# Donor diffusion by triply negative gallium vacancies: the assumption of non-degenerate electrons

## Statement

Let silicon diffuse in GaAs as a singly charged donor on gallium sites, carried by gallium vacancies $V^{3-}$ that are at equilibrium. With Boltzmann statistics for the electrons, its effective diffusivity is

$$D_{\rm eff}=D_{\rm int}\left(\frac{n}{n_i}\right)^3\left[1+\frac{C}{\sqrt{C^2+4n_i^2}}\right],\qquad n=\frac{C+\sqrt{C^2+4n_i^2}}{2}.$$

Here $C$ is the donor concentration, $n$ the electron concentration and $n_i$ the intrinsic concentration. For $C\gg n_i$ the expression tends to $2D_{\rm int}(C/n_i)^3$. At fixed temperature $D_{\rm int}\propto P_{\rm As_4}^{1/4}$.

The assumption examined here is the Boltzmann statistics. When Fermi–Dirac statistics replace it in a parabolic conduction band with effective density of states $N_c$, the diffusivity is multiplied by $1+\Delta$. To first order in $1/N_c$,

$$\Delta_1=\frac{1}{2\sqrt2\,N_c}\left[\frac{3n_0^2}{S}+\frac{C\,n_0\,(2S-C)}{2S^2}\right],\qquad S=\sqrt{C^2+4n_i^2},\quad n_0=\frac{C+S}{2}.$$

For $C\gg n_i$ this becomes

$$\Delta_1\to\frac{7}{4\sqrt2}\,\frac{C}{N_c}.$$

For a model of GaAs under a silicon film, with $C=$ 3 × 10¹⁸ cm$^{-3}$ at the interface and an assumed $N_c=$ 10¹⁹ cm$^{-3}$, the first-order correction is 37.1 % and the full Fermi–Dirac correction is 44.5 %.

## Premises and conventions

- All silicon counted in $C$ sits on gallium sites and is ionised. Silicon acceptors on arsenic sites are left out.
- Silicon moves as a pair $({\rm Si}V)^{2-}$ with diffusivity $D_p$, which depends on temperature alone. The pair concentration $P$ is much smaller than $C$.
- Vacancies and pairs are in local equilibrium, and their charge is left out of the neutrality condition.
- The arsenic activity in the crystal is that of a vapour with partial pressure $P_{\rm As_4}$.
- Electrons and holes are at equilibrium, so the Fermi level $E_F$ is flat. Band gap and defect levels do not shift with doping.
- Holes obey Boltzmann statistics throughout.

Define $\eta=(E_F-E_c)/k_BT$, with $E_c$ the conduction band edge, and the electron activity in units of concentration,

$$a=N_c\,e^{\eta}.$$

The product of $a$ and the hole concentration $p$ depends on temperature alone. The convention $n_i^2=ap$ defines $n_i$, and $D_{\rm int}$ belongs to the state $a=n_i$.

## Proof of the diffusivity

**Vacancies.** A neutral gallium vacancy forms when arsenic from the vapour extends the lattice:

$$\tfrac14{\rm As_4}\rightleftharpoons {\rm As_{As}}+V^0 .$$

The law of mass action gives $[V^0]\propto P_{\rm As_4}^{1/4}$. The vacancy then takes up three electrons, each with activity $a$, so that

$$[V^{3-}]=[V^{3-}]_i\left(\frac{a}{n_i}\right)^3,\qquad [V^{3-}]_i\propto P_{\rm As_4}^{1/4}.$$

**Pairs.** The reaction ${\rm Si}^++V^{3-}\rightleftharpoons({\rm Si}V)^{2-}$ has a constant $K$ that depends on temperature alone. Hence $P=KC[V^{3-}]$, which is proportional to $Ca^3$.

**Flux.** With a flat Fermi level, the gradient of $\eta$ equals $q/k_BT$ times the gradient of the electrostatic potential, where $q$ is the elementary charge. By the Einstein relation, a species of charge $zq$ has the flux

$$J=-D_p\left(\frac{dP}{dx}+zP\frac{d\eta}{dx}\right).$$

For the pair $z=-2$. Since $d\eta=d\ln a$, the exponent 3 from the vacancy and the charge $-2$ combine:

$$J=-D_pP\left(\frac{d\ln C}{dx}+3\frac{d\ln a}{dx}-2\frac{d\ln a}{dx}\right)
=-D_p\frac{P}{C}\left(1+\frac{d\ln a}{d\ln C}\right)\frac{dC}{dx}.$$

With $D_{\rm int}=D_pK[V^{3-}]_i$ this reads

$$D_{\rm eff}=D_{\rm int}\left(\frac{a}{n_i}\right)^3\left(1+\frac{d\ln a}{d\ln C}\right).\tag{1}$$

Equation (1) holds for either statistics. It also shows that $D_{\rm int}$ inherits the factor $P_{\rm As_4}^{1/4}$.

**Where the assumption enters.** Boltzmann statistics set $n=a$. The neutrality condition $n-p=C$ then becomes $a-n_i^2/a=C$, with the positive root $a=n_0$. Its derivative is $dn_0/dC=n_0/S$, so

$$\frac{d\ln a}{d\ln C}=\frac{C}{S}.$$

Inserted in (1), this gives the stated diffusivity. The identity $n=a$ has thus been used twice: it turns the vacancy factor $(a/n_i)^3$ into $(n/n_i)^3$, and it fixes the field term $C/S$. For $C\gg n_i$, $n_0\to C$ and $C/S\to1$, which gives the limit $2D_{\rm int}(C/n_i)^3$.

## Proof of the correction

For a parabolic band, with $t$ the electron energy above $E_c$ in units of $k_BT$,

$$n=N_c\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}} .$$

For $\eta<0$ the integrand can be expanded in powers of $e^{\eta-t}$. The first two terms integrate to

$$n=a-b\,a^2+\dots,\qquad b=\frac{1}{2\sqrt2\,N_c}.$$

At a given activity the band holds fewer electrons than Boltzmann statistics predict. At a given doping the activity must therefore be higher.

**Activity.** Neutrality now reads $a-ba^2-n_i^2/a=C$. Put $a=n_0+\delta$ and keep first order in $b$:

$$\delta\left(1+\frac{n_i^2}{n_0^2}\right)=b\,n_0^2 .$$

Because $n_0+n_i^2/n_0=S$, this gives

$$\frac{\delta}{n_0}=\frac{b\,n_0^2}{S}.$$

The vacancy factor in (1) contains the third power of $a$, so its relative change is $3bn_0^2/S$.

**Field term.** To the same order $\ln a=\ln n_0+bn_0^2/S$. Differentiation, with $dS/dC=C/S$, yields

$$1+\frac{d\ln a}{d\ln C}=1+\frac CS+b\,\frac{C\,n_0^2(2S-C)}{S^3}.$$

The uncorrected bracket is $1+C/S=2n_0/S$. Division by it gives the relative change $bCn_0(2S-C)/(2S^2)$.

The sum of the two relative changes is $\Delta_1$. For $C\gg n_i$ they become $3bC$ and $bC/2$. Six sevenths of the first-order correction therefore come from the larger number of vacancies, and one seventh from the stronger field.

**Apparent power law.** In the same limit $D_{\rm eff}\propto C^3(1+\tfrac72bC)$. Its logarithmic slope is, to first order,

$$\frac{d\ln D_{\rm eff}}{d\ln C}=3+\frac{7}{4\sqrt2}\frac{C}{N_c}.$$

A slope above 3 thus follows from electron statistics even when every vacancy carries the charge $-3$.

## Size under a deposited silicon film

Consider a GaAs crystal under a silicon film at 1123 K. The film holds the ionised donor concentration at the interface at $C_s=$ 3 × 10¹⁸ cm$^{-3}$. The model parameters at this temperature are assumed:

- $N_c=$ 10¹⁹ cm$^{-3}$, for a single parabolic band that represents the conduction states
- $n_i=$ 10¹⁷ cm$^{-3}$
- $D_{\rm int}=$ 2 × 10⁻¹⁸ cm$^2$/s at the chosen arsenic pressure

The percentages below are results of this model.

To find the full correction, solve neutrality with the complete Fermi–Dirac integral for $\eta$, and insert the root in (1). The field term follows from the derivative of neutrality:

$$\frac{d\ln a}{d\ln C}=\frac{C}{dn/d\eta+n_i^2/a}.$$

| $C$ (cm$^{-3}$) | $\Delta_1$, first order (%) | $\Delta$, full statistics (%) |
|---|---|---|
| 10¹⁸ | 12.4 | 13.2 |
| 3 × 10¹⁸ | 37.1 | 44.5 |
| 5 × 10¹⁸ | 61.9 | 84.1 |

At all three concentrations the first-order term lies below the full correction, and both grow with doping.

The gap between the first-order and the full correction widens as the doping rises. The curves show $\Delta_1$ and $\Delta$ against $C$, with $N_c=$ 10¹⁹ cm$^{-3}$ and $n_i=$ 10¹⁷ cm$^{-3}$ held fixed.

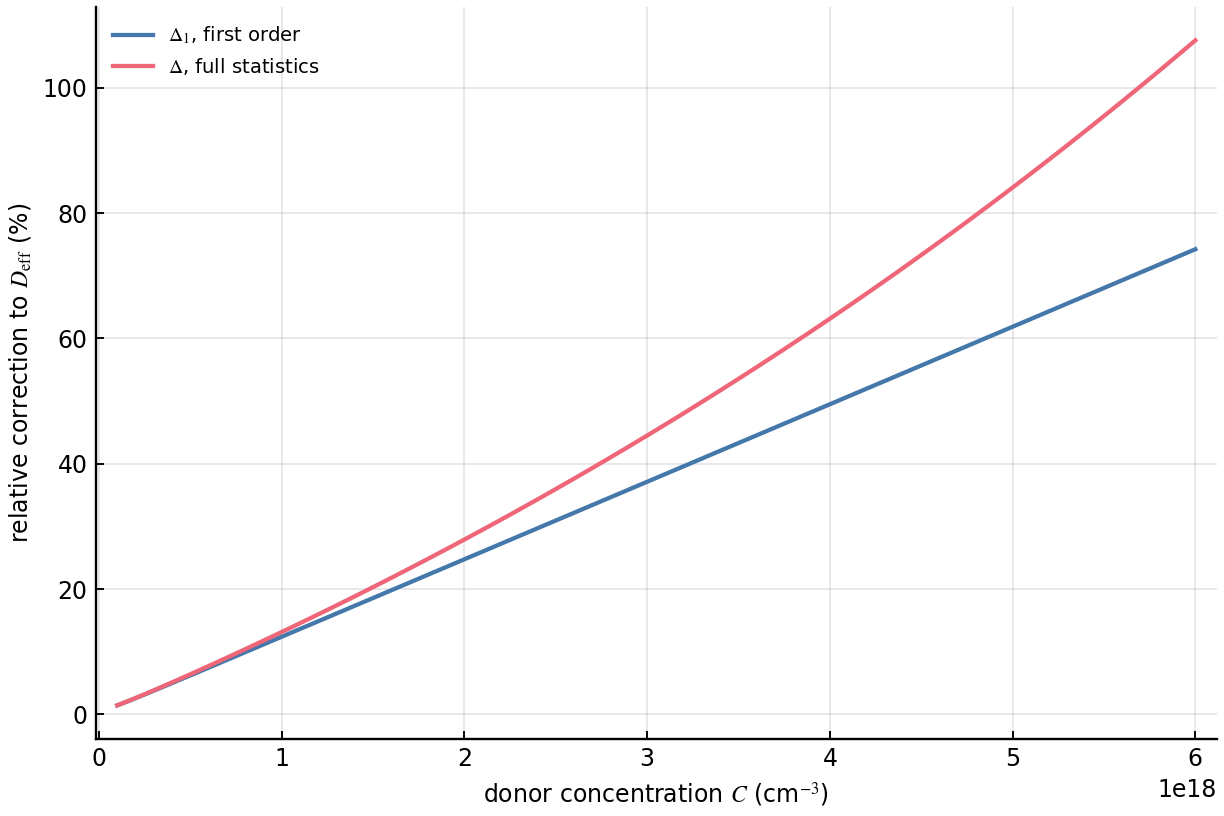

At $C_s$ the Fermi level lies 106 meV below the band edge, which is 10.2 meV higher than Boltzmann statistics place it. This shift multiplies the vacancy concentration by 1.37. The field bracket is multiplied by 1.05. The product of the two is $1+\Delta$.

**Diffusion length.** Define $L=\sqrt{D_{\rm eff}(C_s)\,t_d}$ for the diffusion time $t_d=$ 3600 s. The model gives $L=$ 197 nm with Boltzmann statistics and $L=$ 237 nm with Fermi–Dirac statistics. The correction changes $D_{\rm eff}(C)$ but adds no dependence on position or time. For constant $C_s$ and a deep, initially undoped crystal, the profile therefore remains a function of $x/\sqrt{t_d}$.

**Arsenic pressure.** The ratio $1+\Delta$ does not contain $D_{\rm int}$. It is the same at every arsenic pressure for which the premises hold, while both lengths scale as $P_{\rm As_4}^{1/8}$.

**Extracted values.** Suppose $D_{\rm int}$ is calculated from a diffusivity at $C_s$ by the Boltzmann formula, although the electrons follow Fermi–Dirac statistics. The result is then too large by the factor $1+\Delta$, which is 1.45 in this model.